\section*{Apparent barrier from a linear current extrapolation}

\textbf{Premises.} Model tunnel junction at fixed temperature $T$, barrier $\Delta=E_b/(k_BT)$. A current of magnitude $I<I_{c0}$ favours reversal, with rate $f_0\exp[-\Delta(1-I/I_{c0})^2]$. Define $I(L)$ as the current at which rate times pulse width $t$ equals 1. With $L=\ln(f_0t)$ and $0<L<\Delta$,
\begin{equation}
\Delta\left(1-\frac{I}{I_{c0}}\right)^2=L
\quad\Rightarrow\quad
I(L)=I_{c0}\left(1-\sqrt{L/\Delta}\right).
\label{eq:law}
\end{equation}
The linear extrapolation is the tangent to $I(L)$ at the test point $L_0$, written as
\begin{equation}
I_{\rm tan}(L)=I_{\rm lin}\left(1-\frac{L}{\Delta_{\rm lin}}\right).
\label{eq:line}
\end{equation}
Its zero, $L=\Delta_{\rm lin}$, is the apparent barrier.

\textbf{Setting.} Hot test at 150 $^\circ$C, true barrier $\Delta=45$ at that temperature, pulses of 1 s, assumed attempt frequency $f_0=1$ ns$^{-1}$. Hence $L_0=20.7$.

\subsection*{Wrong attempt}
This attempt is wrong. The slope of (\ref{eq:law}) at $L_0$ is
\begin{equation}
\left.\frac{dI}{dL}\right|_{L_0}=-\frac{I_{c0}}{2\sqrt{\Delta L_0}}.
\label{eq:slope}
\end{equation}
The slope of (\ref{eq:line}) is $-I_{\rm lin}/\Delta_{\rm lin}$. At $L=0$ the law gives $I=I_{c0}$, so the line's intercept is set to
\begin{equation}
I_{\rm lin}=I_{c0}.
\label{eq:fault}
\end{equation}
Equating slopes gives the wrong answer
\begin{equation}
\Delta_{\rm wrong}=2\sqrt{\Delta L_0}=61.1.
\label{eq:wrong}
\end{equation}

\subsection*{Symptom}
The curve is convex:
\begin{equation}
\frac{d^2I}{dL^2}=\frac{I_{c0}}{4\sqrt{\Delta}\,L^{3/2}}>0.
\end{equation}
Its tangent therefore lies on or below it. The curve reaches zero at $L=\Delta$, so the falling tangent must reach zero at or before $L=\Delta$. But 61.1 exceeds 45.

\subsection*{Faulty line}
Equation (\ref{eq:fault}) gives the line the intercept of the curve. With the slope (\ref{eq:slope}), the line then has height $I_{c0}(1-\frac12\sqrt{L_0/\Delta})$ at $L_0$, whereas the curve has height $I_{c0}(1-\sqrt{L_0/\Delta})$. The line is parallel to the tangent but misses the test point.

\subsection*{Mended derivation}
Draw the line through the test point with slope (\ref{eq:slope}) and evaluate it at $L=0$:
\begin{equation}
I_{\rm lin}=I(L_0)+\frac{I_{c0}L_0}{2\sqrt{\Delta L_0}}
=I_{c0}\left(1-\frac12\sqrt{\frac{L_0}{\Delta}}\right).
\end{equation}
Divide by the magnitude of the slope:
\begin{equation}
\Delta_{\rm lin}=2\sqrt{\Delta L_0}-L_0
=\Delta-\left(\sqrt{\Delta}-\sqrt{L_0}\right)^2\le\Delta.
\label{eq:right}
\end{equation}
The subtracted square is the bias of the linear extrapolation.

The tangent touches the curve at $L_0$ and reaches zero shortly before it, whereas the faulty line runs parallel above the tangent and is still positive where the curve reaches zero. Plotted is the reduced current $I/I_{c0}$ against $L$ for a fixed barrier $\Delta=45$, with the test point at $L_0=20.7$.

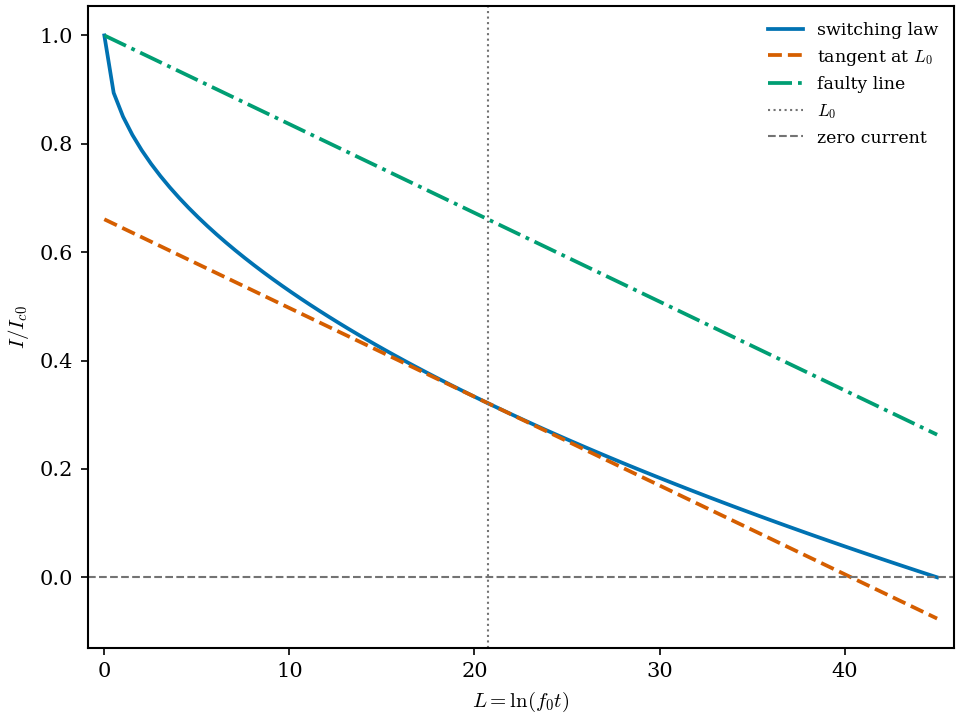

\subsection*{Size of the error}
In the setting, $I_{\rm lin}/I_{c0}=0.661$ and $\Delta_{\rm lin}=40.4$. The correctly read line understates the true barrier by 4.65.

Subtracting (\ref{eq:right}) from (\ref{eq:wrong}) isolates the slip:
\begin{equation}
\Delta_{\rm wrong}-\Delta_{\rm lin}=L_0=20.7.
\end{equation}
This is 51.4\,\% of $\Delta_{\rm lin}$, or an energy $L_0k_BT=0.756$ eV. Against the true barrier, the slip turns an understatement of 10.3\,\% into an overstatement of 35.7\,\%. These values belong to the model with the assumed $f_0$.